\section*{Current through a breakdown path with one subband}

\textbf{Lecturer:} A breakdown path through a gate oxide is modelled as a narrow constriction joining two electron reservoirs, the cathode and the anode. One spin-degenerate subband carries the current. Along the path its bottom follows an inverted parabola,
\begin{equation}
U(z)=\Phi-\tfrac12 m\omega^2z^2 ,
\label{eq:barrier}
\end{equation}
where $m$ is the effective mass and $\Phi$ is the height of the top above the equilibrium Fermi level. The known transmission probability of this barrier is
\begin{equation}
T(E)=\frac{1}{1+\exp[a(\Phi-E)]},\qquad a=\frac{2\pi}{\hbar\omega}.
\label{eq:T}
\end{equation}
The electrons do not interact, and the reservoirs are at zero temperature.

\textbf{Student:} Once you apply a bias $V$, there is no single Fermi level. What is $E$ measured from?

\textbf{Lecturer:} From an origin that moves with the barrier top, so that the top stays at $\Phi$. At $V=0$ this origin is the common Fermi level. Take $V>0$, with the anode positive. A fraction $b$ of the bias, $0\le b\le1$, drops between the cathode and the barrier top, and the rest drops between the top and the anode. The two reservoirs are then filled up to
\begin{equation}
\mu_c=b\,eV,\qquad \mu_a=-(1-b)\,eV,\qquad \mu_c-\mu_a=eV .
\label{eq:mu}
\end{equation}
Here $e>0$ is the elementary charge, and italic $eV$ is the product of charge and bias. We count $I$ as positive when electrons flow from cathode to anode. The claim is
\begin{equation}
I=\frac{2e}{h}\left\{eV+\frac1a\ln\!\left[\frac{1+e^{a(\Phi-b\,eV)}}{1+e^{a(\Phi+(1-b)eV)}}\right]\right\}.
\label{eq:I}
\end{equation}

\textbf{Student:} The cathode drop enters with a minus sign. Shouldn't a bias push the electrons up?

\textbf{Lecturer:} It does. The exponent contains $\Phi-\mu_c$, the height of the top above the highest filled cathode level. That height shrinks by $b\,eV$. For the anode the height is $\Phi-\mu_a=\Phi+(1-b)eV$, which grows.

\subsection*{First derivation: counting states in the leads}

\textbf{Student:} Then derive it, and start before the Landauer formula. I don't want the prefactor handed to me.

\textbf{Lecturer:} In each lead, far from the barrier, the states are plane waves with wave number $k$ and energy $E(k)$. Per unit length and per spin there are $dk/2\pi$ states in $dk$. Those heading for the barrier move with speed $v=\hbar^{-1}dE/dk$, taking $k$ positive towards the barrier. The electrons that arrive per unit time from one lead, for one spin, in the energy interval $dE$ are
\begin{equation}
\frac{dk}{2\pi}\,v\,f=\frac{dE}{2\pi\hbar}\,f=\frac{dE}{h}\,f ,
\label{eq:flux}
\end{equation}
where $f$ is the occupation. The density of states and the speed cancel, so the dispersion leaves no trace.

\textbf{Student:} And electrons come from the anode as well.

\textbf{Lecturer:} They do, with occupation $f_a$. With one open channel on each side, the scattering matrix is a unitary $2\times2$ matrix, and unitarity makes the transmission probability the same in both directions. With a factor 2 for spin,
\begin{equation}
I=\frac{2e}{h}\int T(E)\,[f_c(E)-f_a(E)]\,dE .
\label{eq:landauer}
\end{equation}
At zero temperature $f_c-f_a$ equals 1 for $\mu_a<E<\mu_c$ and 0 elsewhere. Hence
\begin{equation}
I=\frac{2e}{h}\int_{\mu_a}^{\mu_c}\frac{dE}{1+e^{a(\Phi-E)}} .
\label{eq:window}
\end{equation}

\textbf{Student:} Shouldn't there be a factor $1-f_a$, since an electron needs an empty state to go to?

\textbf{Lecturer:} Put the factors in and see. The forward term becomes $f_c(1-f_a)$ and the backward term $f_a(1-f_c)$. Their difference is $f_c-f_a$, because the products $f_cf_a$ cancel. The net current is the same.

Now the integral. Consider
\begin{equation}
F(E)=E+\frac1a\ln\!\left[1+e^{a(\Phi-E)}\right].
\label{eq:F}
\end{equation}
Its derivative is
\begin{equation}
F'(E)=1-\frac{e^{a(\Phi-E)}}{1+e^{a(\Phi-E)}}=\frac{1}{1+e^{a(\Phi-E)}}=T(E).
\label{eq:Fprime}
\end{equation}
So the integral is $F(\mu_c)-F(\mu_a)$. The linear terms give $\mu_c-\mu_a=eV$, and the logarithms combine into the quotient in \eqref{eq:I}. That completes the first derivation.

\subsection*{Second derivation: packets in time, slices in probability}

\textbf{Student:} A second derivation that ends in the same antiderivative wouldn't convince me.

\textbf{Lecturer:} Then we use neither $k$, nor $v$, nor $F$. Let $|E\rangle$ be the state of one spin that comes in from the cathode with energy $E$, normalised as $\langle E|E'\rangle=\delta(E-E')$. From the energies between $\mu_a$ and $\mu_c$ build wave packets labelled by an integer $n$:
\begin{equation}
|n\rangle=\frac{1}{\sqrt{eV}}\int_{\mu_a}^{\mu_c}e^{2\pi i nE/(eV)}\,|E\rangle\,dE .
\label{eq:packet}
\end{equation}
These are Fourier functions on an interval of length $eV$, so they are orthonormal and complete there. Let a time $\tau=h/(eV)$ pass. Each component gains the factor
\begin{equation}
e^{-iE\tau/\hbar}=e^{-2\pi iE/(eV)},
\label{eq:shift}
\end{equation}
which turns $|n\rangle$ into $|n-1\rangle$. Each packet therefore repeats the motion of its neighbour with a delay $\tau$. The cathode fills every state in the window, so every packet holds one electron. Per spin, one electron arrives in each time $\tau$.

\textbf{Student:} What about all the electrons below $\mu_a$? You've dropped them.

\textbf{Lecturer:} There every incoming state is filled, from both leads. A unitary scattering matrix maps a completely filled set of incoming states onto a completely filled set of outgoing states. Each lead then gets back as many electrons as it sends, and the net current from these energies is zero. Within the window the states coming in from the anode are empty.

The transmitted part of a packet has the squared norm
\begin{equation}
p=\frac{1}{eV}\int_{\mu_a}^{\mu_c}T(E)\,dE ,
\label{eq:p}
\end{equation}
because the components with different energies are orthogonal. The mean number of transmitted electrons is the sum of these norms over the filled packets. With two spins,
\begin{equation}
I=\frac{2e\,p}{\tau}=\frac{2e}{h}\,eV\,p .
\label{eq:Ip}
\end{equation}

\textbf{Student:} And now you need the integral of $T$ again.

\textbf{Lecturer:} I need the area under the curve $T(E)$, and I can cut that area into horizontal slices. Take a level $q$ between 0 and 1. The curve rises with $E$ and crosses this level at the energy $U_q$ with $T(U_q)=q$. Solving \eqref{eq:T} gives
\begin{equation}
U_q=\Phi+\frac1a\ln\frac{q}{1-q}.
\label{eq:Uq}
\end{equation}
The slice at height $q$ covers the part of the window with $E>U_q$. Write $q_a=T(\mu_a)$ and $q_c=T(\mu_c)$. The slice has length $eV$ for $q<q_a$, length $\mu_c-U_q$ for $q_a<q<q_c$, and length zero for $q>q_c$. So
\begin{equation}
eV\,p=q_a\,(\mu_c-\mu_a)+\int_{q_a}^{q_c}\left[\mu_c-\Phi-\frac1a\ln\frac{q}{1-q}\right]dq .
\label{eq:slices}
\end{equation}
Let
\begin{equation}
S(q)=q\ln q+(1-q)\ln(1-q),\qquad S'(q)=\ln\frac{q}{1-q}.
\label{eq:S}
\end{equation}
The integral is then elementary, and collecting the terms with $q_c$ and those with $q_a$ gives
\begin{equation}
eV\,p=\left[(\mu_c-\Phi)q_c-\frac{S(q_c)}{a}\right]-\left[(\mu_a-\Phi)q_a-\frac{S(q_a)}{a}\right].
\label{eq:collect}
\end{equation}

\textbf{Student:} That looks nothing like the claimed formula.

\textbf{Lecturer:} Use \eqref{eq:Uq} at the ends, where $a(\mu-\Phi)=\ln[q/(1-q)]$ for each pair $(\mu,q)$. Each bracket, multiplied by $a$, becomes
\begin{equation}
q\ln\frac{q}{1-q}-q\ln q-(1-q)\ln(1-q)=-\ln(1-q).
\label{eq:bracket}
\end{equation}
Therefore
\begin{equation}
eV\,p=\frac1a\ln\frac{1-q_a}{1-q_c},\qquad 1-q=\frac{e^{a(\Phi-\mu)}}{1+e^{a(\Phi-\mu)}} .
\label{eq:ratio}
\end{equation}
The exponentials in the numerators contribute $[(\Phi-\mu_a)-(\Phi-\mu_c)]=eV$. The denominators contribute the logarithm in \eqref{eq:I}. Inserting $eV\,p$ into \eqref{eq:Ip} gives \eqref{eq:I} once more.

\subsection*{The top at the Fermi level}

\textbf{Student:} Take my case, a path through 2 nm of SiON with the barrier top at the equilibrium Fermi level. Is that path open or closed?

\textbf{Lecturer:} Halfway. Put $\Phi=0$:
\begin{equation}
I=\frac{2e}{h}\left\{eV+\frac1a\ln\!\left[\frac{1+e^{-ab\,eV}}{1+e^{a(1-b)eV}}\right]\right\}.
\label{eq:I0}
\end{equation}
An electron at the Fermi level has $T(0)=1/2$. Expanding \eqref{eq:I0} in the bias gives
\begin{equation}
I=\frac{e^2}{h}V+\frac{2e}{h}\,\frac{a(2b-1)}{8}(eV)^2+O(V^3).
\label{eq:small}
\end{equation}
The conductance at vanishing bias is $e^2/h$, or 38.7 $\mu$S, whatever $a$ and $b$ are.

\textbf{Student:} And when the bias divides equally, the quadratic term vanishes. Does the cubic one survive?

\textbf{Lecturer:} No term beyond the linear one survives. For $b=1/2$ set $x=a\,eV/2$. Since $1+e^{x}=e^{x}(1+e^{-x})$, the logarithm equals $-x$, and
\begin{equation}
I=\frac{2e}{h}\left(eV-\frac{eV}{2}\right)=\frac{e^2}{h}V .
\label{eq:ohmic}
\end{equation}
The curve is a straight line at every bias covered by the premises. The reason is the symmetry $T(E)+T(-E)=1$: what the upper half of the window gains over $1/2$, the lower half loses.

\textbf{Student:} So a straight line doesn't prove that the barrier is gone.

\textbf{Lecturer:} Within this model it does not. Without a barrier, $\Phi\to-\infty$, the logarithm in \eqref{eq:I} tends to zero and $I=2e^2V/h$. That is a straight line too, with twice the slope.

\textbf{Student:} Where does the oxide thickness come in? With $\Phi=0$ the barrier has zero width at the Fermi level.

\textbf{Lecturer:} So that width can't fix $a$. The curvature can. Let the parabola fall by an energy $D$ from the middle of the oxide to its edges at $z=\pm t/2$. Then $\tfrac12m\omega^2(t/2)^2=D$, and
\begin{equation}
\hbar\omega=\frac{2\hbar}{t}\sqrt{\frac{2D}{m}},\qquad a=\frac{\pi t}{\hbar}\sqrt{\frac{m}{2D}} .
\label{eq:a}
\end{equation}
For a model path we assume $D=$ 0.5 eV, an effective mass of 0.5 free-electron masses and $b=$ 0.7. We also assume that \eqref{eq:T}, which belongs to the unbounded parabola, applies to this path. With $t=$ 2 nm, $\hbar\omega$ is 0.390 eV and $a$ is 16.1 per eV.

At a bias of 0.4 V the cathode is filled up to 0.280 eV above the barrier top, and the anode up to 0.120 eV below it. Equation \eqref{eq:I0} gives a current of 21.1 $\mu$A. An equal division of the same bias gives 15.5 $\mu$A.

\textbf{Student:} Can I get the first number from your packets?

\textbf{Lecturer:} Per spin, one packet arrives every 10.3 fs, and it passes with probability $p=$ 0.681. The current $2ep/\tau$ is again 21.1 $\mu$A. These currents belong to the model path, since they rest on the assumed parameters.

\textbf{Student:} Why does the unequal division carry more?

\textbf{Lecturer:} Raising $b$ at fixed $V$ slides the whole window upwards. From \eqref{eq:window},
\begin{equation}
\frac{\partial I}{\partial b}=\frac{2e}{h}\,eV\,[T(\mu_c)-T(\mu_a)]>0 ,
\label{eq:db}
\end{equation}
because $T$ rises with energy.

The bias $V$ is varied up to 0.4 V for three divisions $b$, with $\Phi=0$ and $a$ fixed at 16.1 per eV, and the line without a barrier is drawn for comparison. The three curves leave the origin with the same slope, half that of the barrier-free line. The one for $b=$ 0.7 then bends upwards and the one for $b=$ 0.3 downwards, while equal division stays straight.

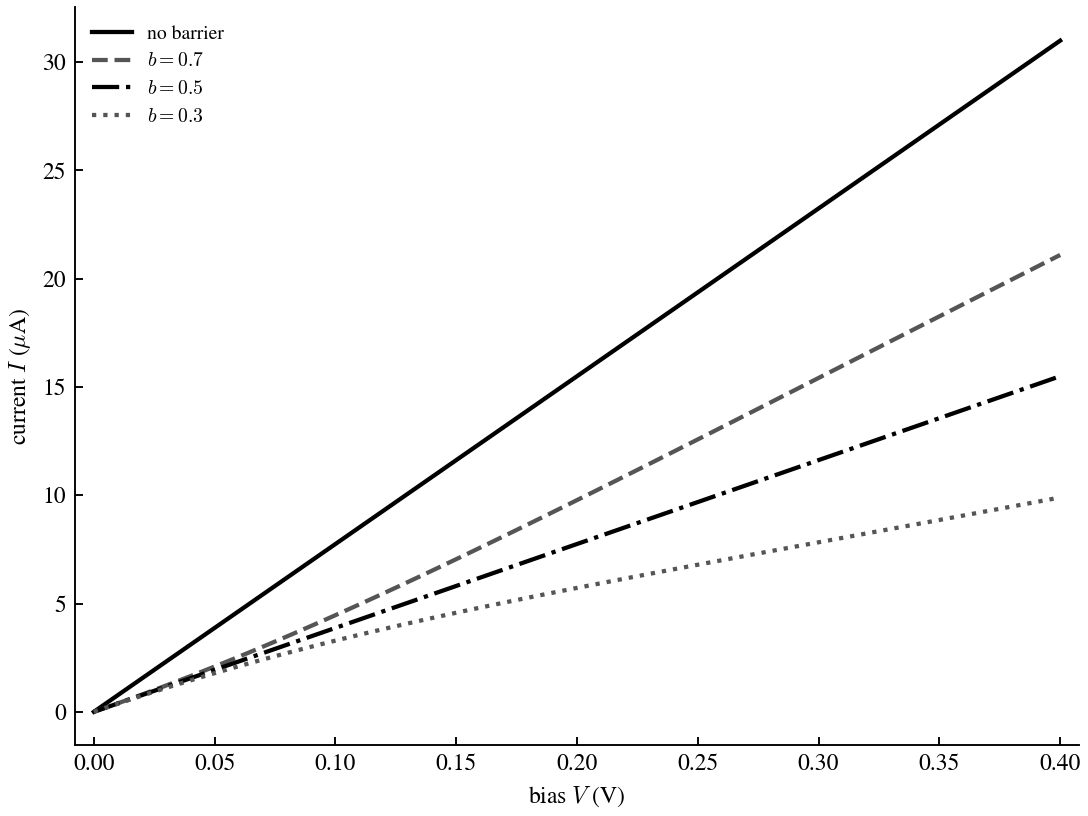

\subsection*{What each route assumes}

\textbf{Student:} Then how independent are the two routes?

\textbf{Lecturer:} They share the physical model:
\begin{itemize}
\item non-interacting electrons in one spin-degenerate subband, scattered elastically;
\item reservoirs at zero temperature that absorb every outgoing electron without reflection;
\item the transmission law \eqref{eq:T} throughout the window, with $a$, $\Phi$ and $b$ independent of the bias;
\item lead states available at every energy in the window.
\end{itemize}

The first route assumes in addition:
\begin{itemize}
\item plane waves in the leads, with a density of states $dk/2\pi$ and a speed $\hbar^{-1}dE/dk$;
\item equal transmission in both directions, which follows from unitarity;
\item an antiderivative of $T$ in energy. It does not need $T$ to be monotonic.
\end{itemize}

The second route assumes in addition:
\begin{itemize}
\item energy-normalised scattering states, from which packets can be built, with no dispersion relation specified;
\item a unitary scattering matrix, so that filled incoming states below the window give filled outgoing ones;
\item a transmission that rises steadily with energy, so that each level $q$ is crossed once and $U_q$ exists.
\end{itemize}

\textbf{Student:} So a mistake in the density of states would spoil the first route and leave the second alone.

\textbf{Lecturer:} Yes, and a mistake in the packet rate would do the reverse. A wrong $T(E)$ would spoil both, because both take it from \eqref{eq:T}.